Negative resistance from avalanche injection at an n–n⁺ boundary

PROBLEM

The drain extension of a lateral high-voltage NMOS transistor is a lightly doped n layer that joins the p body to the n⁺ drain. A discharge pulse forces a current through this layer, with the drain positive. Electrons enter at the body end and drift toward the drain. Impact ionisation at the n–n⁺ boundary creates electron–hole pairs, and the holes drift back through the layer. This supply of holes is called avalanche injection.

(a) Find the space charge and the field in the layer.
(b) Find the voltage across the layer as a function of the current density, and show that its slope is negative.
(c) Find how the slope changes when the share of the holes depends on the current, and when a resistor is in series.
(d) Obtain the pinned peak field as the limit of a steep ionisation law.
(e) Evaluate the results for a model drain extension.

CONVENTIONS

The n layer occupies 0 < x < L, with the body end at x = 0 and the n⁺ edge at x = L. The potential φ rises toward the drain, so the field vector points along −x. We write E = dφ/dx for the component of the field along −x. The voltage across the layer is

V = φ(L) − φ(0) = ∫₀ᴸ E dx.   (1)

Voltage drops outside the layer are not part of V.

The elementary charge is q > 0, and the electron and hole densities are n and p. Electrons move along +x and holes along −x, so both carry conventional current along −x. Their current densities J_n and J_p are counted positive in that direction, and J = J_n + J_p. The differential resistance is r = dV/dJ, a resistance multiplied by an area. For a cross-section a the current is I = aJ, and dV/dI = r/a.

PREMISES

P1. The state is steady and one-dimensional, and the temperature is uniform. The layer has a constant cross-section, a permittivity ε and a uniform density N of ionised donors. The n⁺ drain is an equipotential that screens the field within zero thickness, and it emits no holes.

P2. The carriers move by drift, and diffusion is left out. In a nonzero field both kinds move at the same saturation speed v, each in the direction of the force on it. In zero field each kind may have any speed up to v.

P3. There is no generation or recombination inside the layer. Impact ionisation is confined to a sheet of zero thickness at x = L.

P4. The field has its peak at the n⁺ edge and is pinned there: E(L) = E_c, where E_c does not depend on J.

P5. The holes that leave the sheet carry a fraction k of the total current, with 0 < k < 1/2. The fraction does not depend on J, except in Step 9.

SOLUTION

Part (a). Space charge and field

Step 1. The two currents.

Let G be the number of pairs generated per unit volume and time. The particle flux along +x is J_n/q for electrons and −J_p/q for holes. In a steady state without recombination the divergence of each flux equals G, so

dJ_n/dx = qG,   dJ_p/dx = −qG.   (2)

The sum of these equations shows that J is the same at every x. By P3, G = 0 inside the layer, so J_n and J_p are separately constant there. P5 fixes their values:

J_p = kJ,   J_n = (1 − k)J.   (3)

On the drain side of the sheet there is no hole current, by P1, and the electrons carry the whole of J. The sheet therefore multiplies the arriving electron current by

M = J/[(1 − k)J] = 1/(1 − k).

The range 0 < k < 1/2 corresponds to 1 < M < 2.

Step 2. The carrier densities.

A drift current density is the product of charge, number density and speed. Wherever E > 0 the speed is v, by P2, and (3) gives

n = (1 − k)J/(qv),   p = kJ/(qv).   (4)

Neither density depends on x or on the strength of the field. Since the speed is fixed, a larger current is carried by proportionally more carriers.

Step 3. Gauss's law.

The charge density is q(N + p − n), and the component of the field along +x is −E. Gauss's law therefore reads −ε dE/dx = q(N + p − n), or

ε dE/dx = q(n − p − N).   (5)

Insert (4). Wherever E > 0,

ε dE/dx = Q,   with Q = (1 − 2k)J/v − qN.   (6)

Q is the density of negative space charge. The factor 1 − 2k arises because the currents of the two carriers add while their charges subtract. Transferring a share k of the current from electrons to holes removes a negative charge density kJ/v and adds a positive one of the same size, so Q is lowered by 2kJ/v.

Step 4. The position of the peak.

By (6) the field is linear in x, and its slope has the sign of Q. It rises toward the drain when Q > 0, that is, when

J > J₀ = qNv/(1 − 2k).   (7)

At J = J₀ the mobile charge cancels the donor charge and the field is uniform. For J < J₀ the net charge is positive and the field falls toward the drain, which contradicts P4. For k ≥ 1/2, Q would be negative at every current; this is the reason for the upper bound in P5. From here on J > J₀, and (6) can be written

Q = (1 − 2k)(J − J₀)/v.   (8)

Step 5. The field profile.

Integrate (6) from the n⁺ edge, where E = E_c by P4, back into the layer:

E(x) = E_c − Q(L − x)/ε.   (9)

This holds as far as E stays positive. The right side reaches zero at a distance

W = εE_c/Q   (10)

from the edge. The zero lies inside the layer when W < L, which means Q > εE_c/L. By (8) this is the condition

J > J₁ = J₀ + εvE_c/[(1 − 2k)L].   (11)

There are thus two ranges. For J₀ < J < J₁ the field fills the layer and its profile is a trapezium. For J > J₁ the field region is shorter than the layer and its profile is a triangle of height E_c and base W.

Step 6. The rest of the layer when W < L.

The field in 0 < x < L − W is still to be found. It cannot be negative at any point, because the electrons there would drift along −x, contrary to (3). Suppose it were positive at some point of this interval. By (6) it would rise from that point toward the drain with the slope Q/ε > 0, and so could not be zero at x = L − W. This contradicts Step 5. Hence

E = 0 for 0 < x ≤ L − W.   (12)

It remains to show that this part can carry the currents (3). With E = 0 throughout, (5) demands neutrality, n = N + p. The electron speed is at most v, so n ≥ (1 − k)J/(qv). Then

p = n − N ≥ (1 − k)J/(qv) − N = kJ/(qv) + Q/q.

Since Q > 0, the hole density exceeds kJ/(qv), and the holes carry their current kJ at a speed below v. P2 allows this in zero field. The part of the layer next to the body is therefore a neutral electron–hole plasma, in which slow holes compensate the excess electrons, and it contributes nothing to (1).

Part (b). Voltage and differential resistance

Step 7. The voltage.

For J₀ < J ≤ J₁, (9) holds over the whole layer. With y = L − x as the variable, (1) becomes

V = ∫₀ᴸ (E_c − Qy/ε) dy = E_c L − QL²/(2ε).   (13)

Because Q is linear in J, this is a straight line. It starts from V = E_c L at J₀, where Q = 0, and ends at V = E_c L/2 at J₁, where Q = εE_c/L.

For J > J₁, (12) restricts the integral to 0 < y < W:

V = E_c W − QW²/(2ε).

By (10), QW/ε = E_c, so the second term is half of the first:

V = E_c W/2 = εE_c²/(2Q).   (14)

Inserting Q from (6) gives the required result:

V = εE_c² / {2[(1 − 2k)J/v − qN]}   for J > J₁.   (15)

It holds under P1 to P5, while the field region is shorter than the n layer. At J = J₁ it gives E_c L/2, so it joins (13) continuously. The pole of (15) at J = J₀ lies outside its range; there the voltage is given by (13) and is finite.

With (8), the result takes the form of a hyperbola:

V = K/(J − J₀),   with K = εvE_c²/[2(1 − 2k)].   (16)

Step 8. The slope.

At constant k, (6) gives dQ/dJ = (1 − 2k)/v. For J > J₁, (14) and (10) give

dV/dQ = −εE_c²/(2Q²) = −W²/(2ε).

By the chain rule,

r = −(1 − 2k)W²/(2εv) = −K/(J − J₀)²   for J > J₁.   (17)

For J₀ < J < J₁, (13) gives dV/dQ = −L²/(2ε), and so

r = −r_L,   with r_L = (1 − 2k)L²/(2εv).   (18)

Both expressions are negative because k < 1/2. They agree at J₁, where W = L, so the slope is continuous too. The voltage therefore falls over the whole range J > J₀: first with the constant slope −r_L, and then with a slope whose size shrinks as W².

For J > J₁ the cause of the fall can be read from (10), written as QW = εE_c. Pinning the peak field fixes the space charge per unit area of the field region. A larger current raises the density Q of that charge, so the fixed amount fits into a shorter length. The triangle of the field keeps its height and loses base, and its area, which is the voltage, falls.

The same equations give the heat released for J > J₁. The power per unit cross-section is

JV = K + KJ₀/(J − J₀),

which falls toward K as J grows. The mean power per unit volume of the field region is JV/W = JE_c/2, which rises in proportion to J. A growing current thus concentrates the dissipation at the n⁺ edge.

Part (c). Hole fraction and series resistance

Step 9. A hole fraction that depends on the current.

Steps 1 to 7 concern one value of J at a time, so (15) remains valid when k is a function of J, provided that W < L. The change comes in the derivative of Q, which is now (1 − 2k − 2J dk/dJ)/v. Hence

r = −[W²/(2εv)] (1 − 2k − 2J dk/dJ).   (19)

The resistance is negative when 2J dk/dJ < 1 − 2k, and positive when the inequality is reversed. The last bracket in (19) is the derivative of (1 − 2k)J = J_n − J_p. The voltage therefore falls when the electron current grows faster than the hole current.

To fix k, regard the source, the body and the extension as the emitter, base and collector of an npn transistor, and add the following premises. The channel carries no current. Of the hole current that enters the body, a constant part J_b, referred to the cross-section a, leaves through the body contact, and the remainder is base current. The electron current delivered to the layer is β times the base current, with a constant gain β > 1. Then

(1 − k)J = β(kJ − J_b).

Solving for the hole current gives kJ = (J + βJ_b)/(β + 1), and so

(1 − 2k)J = [(β − 1)J − 2βJ_b]/(β + 1).   (20)

Differentiate (20) and use it in (19):

r = −[(β − 1)/(β + 1)] W²/(2εv).   (21)

This is negative for β > 1, whatever the constant J_b. For J_b = 0 the hole fraction is

k = 1/(β + 1),   (22)

which is independent of J and lies between 0 and 1/2. A constant gain above unity, with no loss to the body contact, thus yields P5.

Step 10. A resistor in series.

Return to constant k. Let a constant resistance R_s lie in series with the layer, and put r_s = aR_s. The voltage across the two together is

V_t = V + r_s J,   with dV_t/dJ = r + r_s.

By Step 8, r equals −r_L up to J₁ and then rises steadily toward zero. If r_s > r_L, the sum r + r_s is positive for all J > J₀, and V_t has no falling part. If 0 < r_s < r_L, the sum changes sign once, from negative to positive, at a current density above J₁. V_t has its minimum there, and we call this the holding point. By (17) it satisfies K/(J − J₀)² = r_s, so

J_h = J₀ + √(K/r_s).   (23)

At this point (16) gives V = √(Kr_s), and the resistor takes r_s J₀ + √(Kr_s). The holding voltage is their sum:

V_h = r_s J₀ + 2√(Kr_s).   (24)

Part (d). The pinned field as a limit

Step 11. Ionisation spread over the field region.

Keep P1 and P2, and replace P3 and P4 by the following premise. There is no recombination, and both carriers create pairs at the same rate per unit path,

α(E) = α₀(E/E_c)^m,   with α₀ > 0 and m > 0.

Here E_c is a parameter of the ionisation law, and the peak field E_m is an unknown. Let k be the hole fraction at the low-field end of the field region. Take Q > 0, with Q as defined in (6), and let that end, where E = 0, lie inside the layer.

The generation rate is G = α(n + p)v = αJ/q, so (2) gives dJ_n/dx = αJ. The local density of negative space charge is

S = q(n − p − N) = (2J_n − J)/v − qN.

At the low-field end J_n = (1 − k)J, so S = Q. At the n⁺ edge J_n = J, so S takes the value Q₁ = J/v − qN. In between,

dS/dx = 2αJ/v,   ε dE/dx = S.   (25)

S does not decrease with x, so S ≥ Q > 0. The field therefore rises steadily and can serve as the independent variable. Dividing the first equation of (25) by the second gives S dS/dE = 2εJα/v. Integration from E = 0 yields

S² = Q² + 4εJα₀E_c (E/E_c)^(m+1)/[(m + 1)v].   (26)

Step 12. The peak field and the voltage.

At the n⁺ edge S = Q₁ and E = E_m. The difference of squares needed in (26) is

Q₁² − Q² = (Q₁ − Q)(Q₁ + Q) = (4kJ/v)[(1 − k)J/v − qN].

Cancel the common factor 4J/v and solve for the peak field:

E_m = E_c [(m + 1)B]^(1/(m+1)),
with B = k[(1 − k)J/v − qN]/(εα₀E_c).   (27)

B is positive, since its square bracket exceeds Q. Now put s = E/E_m and λ = Q₁²/Q² − 1 > 0. Equation (26) becomes S = Q√(1 + λs^(m+1)). With dx = ε dE/S from (25), the voltage (1) is

V = [εE_m²/(2Q)] F,
with F = ∫₀¹ 2s ds/√(1 + λs^(m+1)).   (28)

The length of the field region is the integral of ε dE/S, which is at most εE_m/Q because S ≥ Q. The condition εE_m/Q < L is therefore sufficient for the low-field end to lie inside the layer.

Step 13. The limit of a steep law.

Let m tend to infinity at fixed J, k, α₀ and E_c, so that B and λ are fixed. From (27),

ln(E_m/E_c) = ln[(m + 1)B]/(m + 1),

which tends to zero. Hence E_m tends to E_c at every such current, which is P4.

For z ≥ 0 the convex function 1/√(1 + z) lies between its tangent 1 − z/2 and the value 1. Put z = λs^(m+1), multiply by 2s and integrate from 0 to 1:

1 − λ/(m + 3) ≤ F ≤ 1.

So F tends to 1, and (28) tends to (14). Moreover S tends to Q for every s < 1, so the change of J_n is confined to the n⁺ edge, which is P3. The result (15) is thus the limit of (28) for an infinitely steep ionisation law.

Part (e). Numerical illustration

All the device parameters below are assumed values of a model drain extension, and the results are those of the model.

Relative permittivity: ε/ε₀ = 12, with ε₀ the permittivity of vacuum
Donor density: N = 10¹⁶ cm⁻³
Length of the extension: L = 2 µm
Cross-section a: 1000 µm wide and 1 µm deep
Saturation speed: v = 10⁷ cm/s
Pinned field: E_c = 400 kV/cm
Bipolar gain: β = 4, with J_b = 0
Series resistance: R_s = 5 Ω

The two ranges. Equation (22) gives k = 0.20, so that 1 − 2k = 0.60 and M = 1.25. By (7) the field peaks at the n⁺ edge above J₀ = 2.67 × 10⁴ A/cm², a current of 0.267 A, at which V = E_c L = 80 V. By (11) the field region becomes shorter than the layer above J₁ = 6.21 × 10⁴ A/cm², a current of 0.621 A, at which V = 40 V. Between these currents (18) gives a constant slope dV/dI = −113 Ω.

One working point. Take a pulse current of 1 A, for which J = 1.00 × 10⁵ A/cm². This exceeds J₁, so (15) applies. By (4) the densities in the field region are

n = 4.99 × 10¹⁶ cm⁻³,   p = 1.25 × 10¹⁶ cm⁻³,

and the net density of negative charges is Q/q = n − p − N = 2.74 × 10¹⁶ cm⁻³. Equations (10), (15) and (17) then give

W = 0.966 µm,   V = 19.3 V,   dV/dI = −26.4 Ω.

The characteristic. The first row of the table lies between J₀ and J₁ and uses (13) and (18). The other rows lie above J₁ and use (15) and (17).

I (A)    Field region (µm)    V (V)    dV/dI (Ω)    V_t (V)
0.4      2.00                 65.0     -112.9       67.0
0.7      1.64                 32.7     -75.6        36.2
1.0      0.97                 19.3     -26.4        24.3
2.0      0.41                 8.2      -4.7         18.2
3.0      0.26                 5.2      -1.9         20.2

The voltage V across the layer falls from each row to the next. Since R_s is smaller than r_L/a, the total voltage V_t has a minimum. Equations (23) and (24) place this holding point at 1.95 A and 18.2 V.

The minimum of V_t is shallow compared with the steep fall that precedes it, as the figure shows by plotting V, the resistor's drop R_s I and their sum V_t against the current for k = 0.20, E_c = 400 kV/cm and R_s = 5 Ω. Between J₀ and J₁ the voltage V falls along the straight line (13) from 80 V to 40 V, and it then continues without a kink along the hyperbola (16). At the holding point the slope of the hyperbola cancels that of the resistor, and beyond it V_t rises although V still falls.

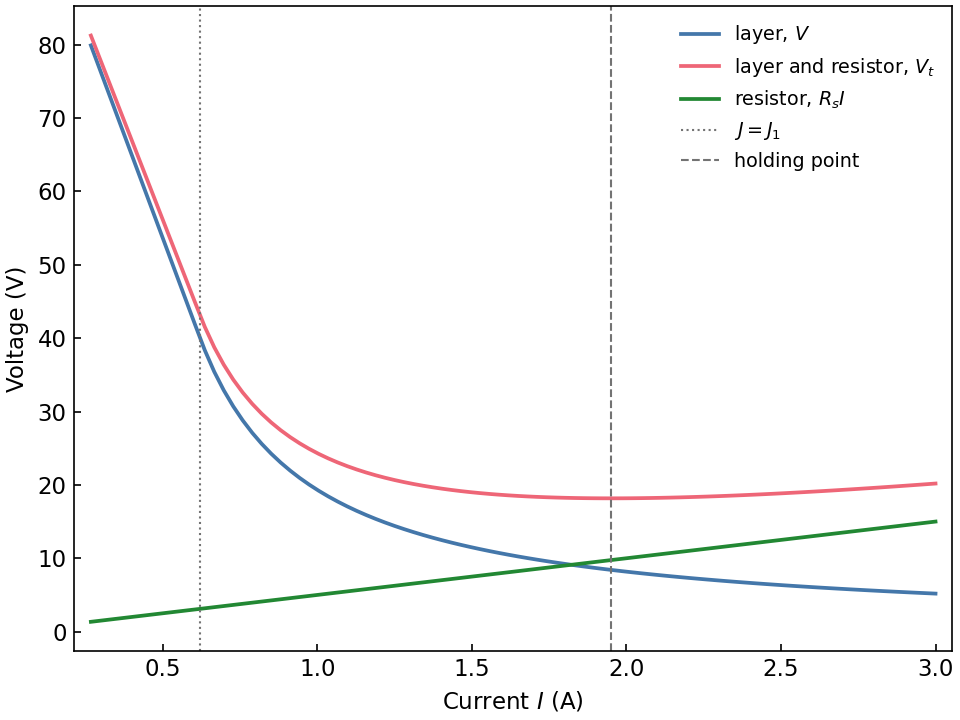

Finite steepness. Finally, use the law of Step 11 with the assumed values m = 6 and α₀ = 2 × 10⁴ cm⁻¹. At 1 A, (27) and (28) give E_m = 403 kV/cm, F = 0.845 and V = 16.6 V. At 2 A they give E_m = 453 kV/cm, F = 0.864 and V = 9.04 V. The condition εE_m/Q < L is met at both currents. Doubling the current thus divides the voltage across the extension by 2.36 when the peak field is pinned, and by the smaller factor 1.83 when the peak field rises according to (27).